Appendix. Persistence of a silicide layer under pure diffusion control

Premises and notation

A planar stack at constant temperature and pressure consists of a pure element A on the left, n compound layers i = 1, …, n, and a pure element B on the right. The coordinate z increases from A to B. The end members A and B carry the indices 0 and n + 1. Phase i has the atomic fraction cᵢ of B, with 0 = c₀ < c₁ < … < cₙ₊₁ = 1, the volume Ωᵢ per atom and the Gibbs energy gᵢ per atom. The composition steps Δᵢ = cᵢ₊₁ − cᵢ are positive. Five premises define the model.

P1. At t = 0 each compound is present as a closed layer. Its thickness xᵢ > 0 is treated as a continuous variable, and no further phase appears.

P2. Each phase has a fixed composition. Lattice sites are created and removed at the interfaces, not inside the layers. Both end members are present and carry no flux.

P3. Relative to the lattice of layer i, A atoms move to the right with the flux aᵢ = −L_A ∂μ_A/∂z, and B atoms move to the left with the flux bᵢ = L_B ∂μ_B/∂z. Here μ_A and μ_B are the chemical potentials. The coefficients L_A and L_B are constants of the layer, non-negative and not both zero.

P4. The interfaces present no barrier: both chemical potentials are continuous across them.

P5. Each compound is stable against its neighbours: the point (cᵢ, gᵢ) lies below the chord that joins the points of phases i − 1 and i + 1.

Problem 1. The flux through one layer

Define the interdiffusion flux Jᵢ = cᵢaᵢ + (1 − cᵢ)bᵢ. Show that Jᵢ = Kᵢ/xᵢ with a positive constant Kᵢ.

Solution. Inside the layer (1 − cᵢ)μ_A + cᵢμ_B = gᵢ. With m = μ_B − μ_A this gives μ_A = gᵢ − cᵢm and μ_B = gᵢ + (1 − cᵢ)m. By P3,

aᵢ = cᵢL_A ∂m/∂z,  bᵢ = (1 − cᵢ)L_B ∂m/∂z,

so that Jᵢ = Mᵢ ∂m/∂z with Mᵢ = cᵢ²L_A + (1 − cᵢ)²L_B > 0. By P2 the interior of the layer stores no atoms. The fluxes are therefore uniform across it, and m is linear in z.

At the interface between phases i and i + 1, P4 makes the same pair of chemical potentials satisfy the relations of both phases. Subtracting one relation from the other fixes m there at sᵢ = (gᵢ₊₁ − gᵢ)/Δᵢ. Hence

Jᵢ = Kᵢ/xᵢ,  Kᵢ = Mᵢ(sᵢ − sᵢ₋₁).  (1)

The depth of phase i below the chord of its neighbours is

dᵢ = (Δᵢgᵢ₋₁ + Δᵢ₋₁gᵢ₊₁)/(Δᵢ₋₁ + Δᵢ) − gᵢ.

With wᵢ = 1/Δᵢ₋₁ + 1/Δᵢ, collecting terms gives sᵢ − sᵢ₋₁ = wᵢdᵢ. Thus Kᵢ = Mᵢwᵢdᵢ, which is independent of the thicknesses and positive by P5.

Problem 2. The growth equations

Derive dxᵢ/dt from the conservation of both kinds of atom.

Solution. At the interface between phases i and i + 1, let phase i gain u atoms and phase i + 1 gain v atoms per unit area and time. The net arrivals of A and of B are built into the two phases:

(1 − cᵢ)u + (1 − cᵢ₊₁)v = aᵢ − aᵢ₊₁,
cᵢu + cᵢ₊₁v = bᵢ₊₁ − bᵢ.

The determinant of this system is Δᵢ, and the solution is

u = (Jᵢ − Jᵢ₊₁)/Δᵢ + (aᵢ − bᵢ),
v = (Jᵢ₊₁ − Jᵢ)/Δᵢ − (aᵢ₊₁ − bᵢ₊₁).

Layer i gains u at its right face. At its left face it gains v with every index lowered by one. The terms aᵢ − bᵢ cancel in the sum, which leaves

dxᵢ/dt = Ωᵢ[(Jᵢ − Jᵢ₋₁)/Δᵢ₋₁ + (Jᵢ − Jᵢ₊₁)/Δᵢ],  (2)

with J₀ = Jₙ₊₁ = 0. The thicknesses thus depend on the two atomic fluxes through the combination Jᵢ, whichever species moves. A layer is built by its own flux and eroded by the fluxes of its neighbours. The same expressions for u and v show that A loses J₁/Δ₀ atoms and B loses Jₙ/Δₙ atoms per unit area and time, so both end members shrink monotonically.

Problem 3. A thin layer between thicker neighbours

Find the sign of dxᵢ/dt as xᵢ → 0 while the neighbouring layers keep a finite, non-zero thickness.

Solution. Introduce the weighted mean of the neighbouring fluxes,

Hᵢ = (ΔᵢJᵢ₋₁ + Δᵢ₋₁Jᵢ₊₁)/(Δᵢ₋₁ + Δᵢ).

Equation (2) becomes

dxᵢ/dt = Ωᵢwᵢ(Kᵢ/xᵢ − Hᵢ).  (3)

For a single layer Hᵢ = 0, and the layer grows at any thickness. Otherwise it shrinks when xᵢ > Kᵢ/Hᵢ and grows when xᵢ < Kᵢ/Hᵢ. Neighbours of non-zero thickness keep Hᵢ bounded, whereas Kᵢ/xᵢ increases without limit as xᵢ → 0. Multiplying (3) by 2xᵢ gives

d(xᵢ²)/dt → 2ΩᵢwᵢKᵢ > 0  as xᵢ → 0.

The growth rate of a sufficiently thin layer is therefore positive, however small Kᵢ is and whether the neighbours are growing or shrinking.

Problem 4. A lower bound for every layer

Problem 3 takes Hᵢ to be bounded, which leaves open whether adjacent layers can vanish together. Show that they cannot, and bound each thickness from below.

Solution. Let J_max(t) be the largest of the fluxes J₁, …, Jₙ at time t, and consider an interval, starting at t = 0, on which all thicknesses are positive. For a layer that carries the largest flux, neither neighbouring flux exceeds Jᵢ, so their weighted mean obeys Hᵢ ≤ Jᵢ. By (3) this layer does not shrink, and

dJᵢ/dt = −(Jᵢ/xᵢ) dxᵢ/dt ≤ 0.

The maximum of finitely many differentiable functions is continuous. Its right-hand derivative is the largest derivative among the functions that attain the maximum, and here this is not positive. A continuous function whose right-hand derivative is nowhere positive does not increase. Hence Jᵢ(t) ≤ J_max(t) ≤ J_max(0) for every layer, or

xᵢ(t) ≥ Kᵢ/J_max(0) > 0.  (4)

Suppose there were a first instant at which one or more thicknesses reached zero. Inequality (4) would hold at all earlier times and, by continuity, at that instant too, which is a contradiction. Moreover, Jᵢ and Hᵢ both lie between 0 and J_max(0), so (3) gives |dxᵢ/dt| ≤ ΩᵢwᵢJ_max(0), and no thickness diverges in a finite time. The solution therefore continues until an end member is used up.

This is the central result: under P1–P5 an existing layer cannot be consumed completely while both end members remain.

Problem 5. Two layers at long times

Take n = 2, a common atomic volume Ω and an unlimited supply of A and B. Show that both layers eventually grow as √t, and find the ratio of their thicknesses.

Solution. Put kᵢ = ΩKᵢ, which has the dimension of a diffusion coefficient, and define

q = 1/(c₂ − c₁),  p = q + 1/c₁,  r = q + 1/(1 − c₂).

Since p > q and r > q, we have pr > q². Equation (2) reads

dx₁/dt = pk₁/x₁ − qk₂/x₂,
dx₂/dt = rk₂/x₂ − qk₁/x₁.  (5)

Let ε = k₂/k₁, and let ρ = J₂/J₁ = εx₁/x₂ be the flux ratio. Layer 1 grows for ρ < p/q, and layer 2 grows for ρ > ρ_c = q/r. Inserting (5) into d(ln ρ)/dt = d(ln x₁)/dt − d(ln x₂)/dt gives

dρ/dt = k₁ρP(ρ)/(εx₁²),  (6)

P(ρ) = ε(p − qρ) − ρ(rρ − q).

The quadratic P has one positive and one negative root,

ρ₊, ρ₋ = [q(1 − ε) ± √(q²(1 − ε)² + 4εpr)]/(2r),  (7)

so that P = r(ρ₊ − ρ)(ρ − ρ₋). Because pr > q², P is positive at q/r and negative at p/q. Thus q/r < ρ₊ < p/q: the positive root lies in the range in which both layers grow.

In the variable τ defined by dτ = k₁dt/(εx₁²), equation (6) becomes dρ/dτ = ρP(ρ), which drives any positive ρ monotonically towards ρ₊. From (5), d(x₁²)/dt = 2k₁(p − qρ) ≤ 2pk₁. Hence x₁² rises at most linearly with t, and τ increases without limit. It follows that ρ → ρ₊. Together with d(x₂²)/dt = 2k₂(r − q/ρ) this gives

x₁²/t → 2k₁(p − qρ₊),
x₂²/t → 2k₂(r − q/ρ₊),
x₂/x₁ → ε/ρ₊.  (8)

All three limits are positive for every ε > 0. As ε → 0, equation (7) gives ρ₊ → q/r, and the limiting thickness ratio approaches (r/q)k₂/k₁. A slow layer is thin in proportion to its transport coefficient.

Problem 6. The smallest thickness reached

The two layers start with thicknesses x₁₀ and x₂₀ such that ρ₀ = εx₁₀/x₂₀ < ρ_c, so that layer 2 shrinks at first. Find its minimum thickness and the time at which it is reached.

Solution. The second of equations (5) can be written d(ln x₂)/dt = k₁ρ(rρ − q)/(εx₁²). Dividing by (6) eliminates the time:

d(ln x₂)/dρ = (rρ − q)/P(ρ) = α/(ρ₊ − ρ) − β/(ρ − ρ₋),

α = (ρ₊ − ρ_c)/(ρ₊ − ρ₋),  β = (ρ_c − ρ₋)/(ρ₊ − ρ₋).

Both exponents are positive, and α + β = 1. Integration from ρ₀ yields

x₂ = x₂₀ [(ρ₊ − ρ₀)/(ρ₊ − ρ)]^α [(ρ₀ − ρ₋)/(ρ − ρ₋)]^β,  x₁ = ρx₂/ε.  (9)

As ρ rises from ρ₀ towards ρ₊, the thickness x₂ falls until ρ = ρ_c and increases thereafter. Its minimum is (9) evaluated at ρ = ρ_c, where every factor is positive.

To restore the time, consider Q = rx₁² + 2qx₁x₂ + px₂². When Q is differentiated with (5), the terms in x₁/x₂ and x₂/x₁ cancel, leaving the constant dQ/dt = 2(pr − q²)(k₁ + k₂). A state (x₁, x₂) on the path (9) is therefore reached at

t = [Q(x₁, x₂) − Q(x₁₀, x₂₀)]/[2(pr − q²)(k₁ + k₂)].  (10)

Problem 7. Two ways to lose a layer

Show for the two-layer stack that a layer can disappear (a) if P4 is dropped and an interface barrier changes the flux in layer 2 to K₂/(x₂ + λ), with a constant length λ > 0 and with J₁ unchanged, or (b) if A is used up while B remains in excess.

Solution. (a) The flux in layer 2 now stays finite as x₂ → 0, and

dx₂/dt → rk₂/λ − qk₁/x₁.

This limit is negative when x₁ < qk₁λ/(rk₂). Near such a state both growth rates are continuous, so dx₂/dt stays below a negative constant while dx₁/dt stays bounded. A sufficiently thin layer 2 then reaches zero thickness in a finite time. The barrier removes the divergence on which Problem 3 rests.

(b) The left face of layer 1 is now a surface that no atoms cross. If the layer gains v atoms there per unit area and time, conservation requires (1 − c₁)v = −a₁ and c₁v = b₁, whence J₁ = 0. Layer 2 keeps both its interfaces and hence its value of K₂. The balances of Problem 2 give

dx₁/dt = −qk₂/x₂,  dx₂/dt = rk₂/x₂.

The sum x₁ + (q/r)x₂ is constant, and x₂² rises at the rate 2rk₂. If the thicknesses are X₁ and X₂ when A runs out, layer 1 vanishes after the further time

[(X₂ + rX₁/q)² − X₂²]/(2rk₂).

Neither the absence of barriers nor the presence of both end members can thus be omitted from the result of Problem 4.

Problem 8. Pd₂Si and PdSi in a bulk couple

A couple Pd | Pd₂Si | PdSi | Si is held at a fixed high temperature. Treat it as a model system for which P1–P5 and a common atomic volume are assumed at that temperature. The assumed transport coefficients are k₁ = 10⁻¹⁴ m²/s for Pd₂Si and k₂ = 2 × 10⁻¹⁶ m²/s for PdSi, so all numerical results belong to the model. At t = 0 the layers have thicknesses x₁₀ = 10 µm and x₂₀ = 10 µm, and the Pd and Si plates are each 1000 µm thick. State what P5 requires, and decide whether the faster Pd₂Si consumes the PdSi.

Solution. With A = Pd and B = Si, the compositions are c₁ = 1/3 and c₂ = 1/2. Hence p = 9, q = 6 and r = 8. Equation (1) gives

K₁ = −3M₁(3g₁ − 2g₂ − g₀),
K₂ = −2M₂(4g₂ − 3g₁ − g₃).

The brackets are the Gibbs energies of the reactions Pd + PdSi → Pd₂Si and Pd₂Si + Si → 2 PdSi. Premise P5 requires both to be negative. The growth equations (5) are

dx₁/dt = 9k₁/x₁ − 6k₂/x₂,
dx₂/dt = 8k₂/x₂ − 6k₁/x₁.

Pd₂Si grows for ρ < 3/2, and PdSi grows for ρ > ρ_c = 3/4, that is, for x₂ < (4/3)εx₁.

Here ε = 0.020 and ρ₀ = 0.020, which is below 3/4. PdSi therefore shrinks at first, at 5.84 nm/s, a rate that would remove it in 1710 s if it stayed constant. The larger initial flux is that in Pd₂Si, so (4) guarantees

x₂(t) ≥ εx₁₀ = 0.200 µm

for as long as both plates remain.

The path itself follows from Problems 5 and 6. Equation (7) gives ρ₊ = 0.764 and ρ₋ = −0.0294, so that α = 0.0182 and β = 0.982. By (9) and (10), PdSi passes through a minimum thickness of 0.716 µm at t = 4230 s, when the Pd₂Si is 26.9 µm thick. From then on both layers grow as long as both plates remain. Solving (9) for x₂ = x₂₀ with ρ > ρ_c shows that PdSi regains its initial thickness at t = 1.65 × 10⁶ s, with x₁ = 382 µm.

It remains to check the supply. By conservation of atoms the Pd plate has lost the thickness (2/3)(x₁ − x₁₀) + (1/2)(x₂ − x₂₀), and the Si plate has lost (1/3)(x₁ − x₁₀) + (1/2)(x₂ − x₂₀). At the time of recovery these losses are 248 µm and 124 µm. Both are smaller than the plate thickness, and the plates shrink monotonically, so both end members are present throughout the decline and recovery of PdSi.

Equations (9) and (10) together give both thicknesses as functions of time, plotted here on logarithmic axes for k₁ = 10⁻¹⁴ m²/s, k₂ = 2 × 10⁻¹⁶ m²/s and x₁₀ = x₂₀ = 10 µm. While Pd₂Si grows throughout, PdSi falls steeply to its minimum of 0.716 µm, which lies above the bound of 0.200 µm given by (4). The two curves then become parallel as both layers approach growth as √t, and the recovery of PdSi takes far longer than its decline.

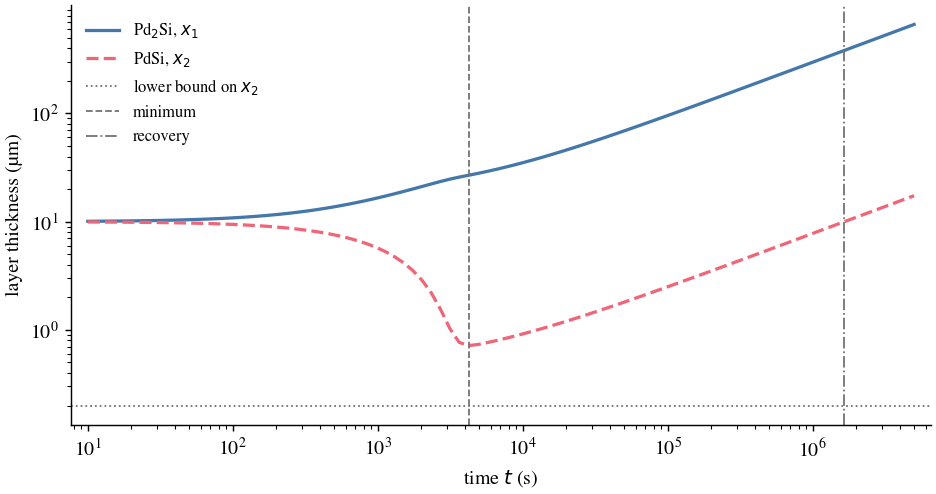

For an unlimited supply, (8) gives the long-time behaviour

x₁²/t → 8.83 × 10⁻¹⁴ m²/s,
x₂²/t → 6.04 × 10⁻¹⁷ m²/s,
x₂/x₁ → 0.0262.

In the model couple Pd₂Si thins the PdSi layer temporarily but does not consume it, and by (4) its thickness, a continuous variable under P1, stays positive for any other positive k₁ and k₂ while Pd and Si remain.